Line-to-space ratio that best resists capillary collapse: ArF immersion lines at 80 nm pitch

PROBLEM

A model grating of ArF immersion resist lines has pitch P = 80 nm and line height H = 120 nm. During drying, every second space is full of rinse liquid up to the line tips and the spaces between are dry. Each line therefore has one wet side and one dry side, and the two lines beside a wet space are drawn towards each other.

Data for the model:
• bending modulus of the resist, E = 4 GPa (assumed)
• surface tension of the rinse liquid, γ = 0.07 N/m (assumed)
• contact angle on the resist, zero (assumed)

The line width W and the space S share the pitch: W + S = P. Ratios below are line to space, W:S.

(a) Find the critical height H_c above which the two lines are pulled together.
(b) Find the width W that makes H_c largest at fixed P, E and γ.
(c) Evaluate H_c for the ratios 2:3, 1:1 and 3:2, and decide which of these gratings stand at the given height.
(d) Find the full range of widths that stand at this height, and the lean of the tips for 1:1 and 3:2.

PREMISES AND CONVENTIONS

• The lines are long, identical and rectangular, and are clamped at the substrate. They bend elastically with small slopes. Shear and yielding of the base are left out.
• E is Young's modulus divided by 1 − ν², with ν Poisson's ratio. This is the modulus for bending a long line that cannot contract along its length.
• The load is the pressure difference between the wet and dry sides. Forces at the contact line and the weight of the liquid are left out.
• The meniscus stays at the line tips, and drying is slow enough for inertia to play no part.
• δ is the deflection of each tip towards the wet space, so the gap between the tips is g = S − 2δ.

SOLUTION

(a) Critical height

Step 1: suction. With zero contact angle, the meniscus between the tips is half a cylinder of radius g/2. By the Young–Laplace law, the liquid pressure lies below the air pressure by

p = γ/(g/2) = 2γ/g.

The liquid is at rest and its weight is left out, so p is the same at all depths. Each line carries a uniform load p per unit area, directed towards the wet space.

Step 2: bending. Per unit length of line, the bending stiffness is B = EW³/12. At height z above the substrate, the load on the part above z gives the bending moment

M(z) = p(H − z)²/2.

The curvature is M/B. Since deflection and slope vanish at the clamped base, the tip deflection is

δ = ∫₀ᴴ (H − z) M(z)/B dz = pH⁴/(8B) = 3pH⁴/(2EW³).

Step 3: balance. Inserting p = 2γ/(S − 2δ) gives

δ(S − 2δ) = C, with C = 3γH⁴/(EW³).

C has the unit (N/m)·m⁴/[(N/m²)·m³] = m², as the left side requires.

Step 4: loss of balance. Completing the square,

δ(S − 2δ) = S²/8 − 2(δ − S/4)².

The left side can reach at most S²/8, at δ = S/4.

If C < S²/8, there are two balanced positions. Below the smaller one the suction exceeds the elastic restoring force, and between the two the restoring force wins. Lines that start upright therefore settle at the smaller deflection.

If C > S²/8, the suction wins at every deflection from zero until the tips meet, and the pair collapses.

Setting C = S²/8 gives the critical height:

H_c = [EW³S²/(24γ)]^(1/4).

One factor S comes from the suction, which is weaker across a wider gap. The other comes from the distance S/4 that each tip can travel before balance is lost. The factor W³ is the bending stiffness.

(b) Best width

With S = P − W,

H_c = [E/(24γ)]^(1/4) · [W³(P − W)²]^(1/4).

The fourth root rises with its argument, so it is enough to maximise W³(P − W)². Let w = W/P, which lies between 0 and 1. Then

d/dw [w³(1 − w)²] = w²(1 − w)(3 − 5w).

The derivative is positive for w < 3/5 and negative for w > 3/5. The maximum is therefore at

W = 3P/5, S = 2P/5, W:S = 3:2.

For this pitch, W = 48 nm and S = 32 nm. Neither E nor γ enters the best ratio.

(c) Three gratings

For 1:1, W = S = 40 nm = 4.00 × 10⁻⁸ m, and

H_c⁴ = (4.00 × 10⁹ Pa)(1.02 × 10⁻³⁷ m⁵)/(24 × 0.07 N/m) = 2.44 × 10⁻²⁸ m⁴,

so H_c = 125.0 nm. The same formula gives all three cases:

• 2:3 (W = 32 nm, S = 48 nm): H_c = 115.8 nm
• 1:1 (W = 40 nm, S = 40 nm): H_c = 125.0 nm
• 3:2 (W = 48 nm, S = 32 nm): H_c = 128.1 nm

At H = 120 nm the 2:3 grating collapses, while the 1:1 and 3:2 gratings stand.

The gain from 1:1 to 3:2 follows from the ratio alone:

H_c(3:2)/H_c(1:1) = [(3/5)³(2/5)²/(1/2)⁵]^(1/4) = 1.025.

The critical height rises by 2.5 percent. Within this model, the percentage is the same for any pitch, modulus and surface tension.

(d) Range of widths and lean of the tips

A grating stands when H < H_c, which means

w³(1 − w)² > 24γH⁴/(EP⁵) = 0.0266.

The right side is a pure number. Solving for equality on either side of w = 3/5 gives the limits

35.1 nm < W < 59.8 nm.

If all lines narrow equally at fixed pitch, the 1:1 grating can lose 4.9 nm of width before it collapses. The 3:2 grating can lose 12.9 nm.

The critical height lies above the line height only between the two limiting widths, and of the three marked ratios only 2:3 falls outside this range. The plot shows H_c against W at fixed pitch P = 80 nm, with E = 4 GPa and γ = 0.07 N/m, together with the line height H = 120 nm.

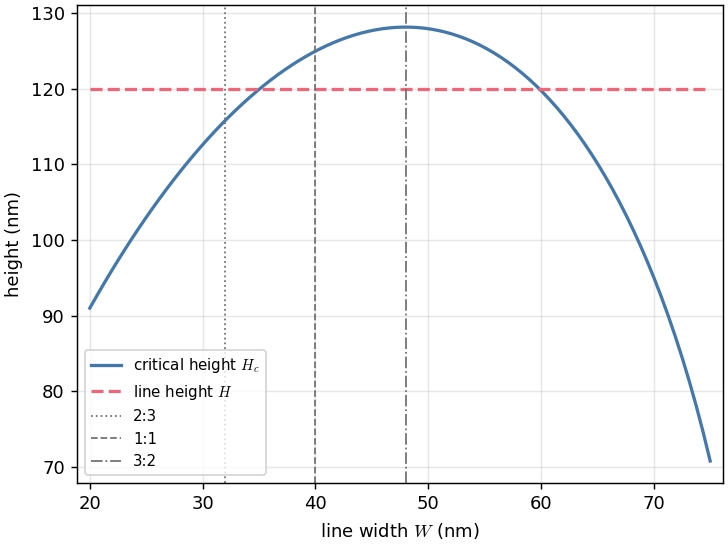

The tips settle at the smaller root of δ(S − 2δ) = C:

δ = [S − √(S² − 8C)]/4.

• 1:1: C = 170 nm², so δ = 6.13 nm and the tip gap is 27.7 nm.
• 3:2: C = 98.4 nm², so δ = 4.16 nm and the tip gap is 23.7 nm.

The wider lines lean less, although their spaces are narrower.

ANSWER

At fixed pitch, H_c = [EW³(P − W)²/(24γ)]^(1/4) is largest at W = 3P/5. For the 80 nm grating this means lines of 48 nm and spaces of 32 nm, with a critical height of 128.1 nm for the assumed modulus, surface tension and contact angle.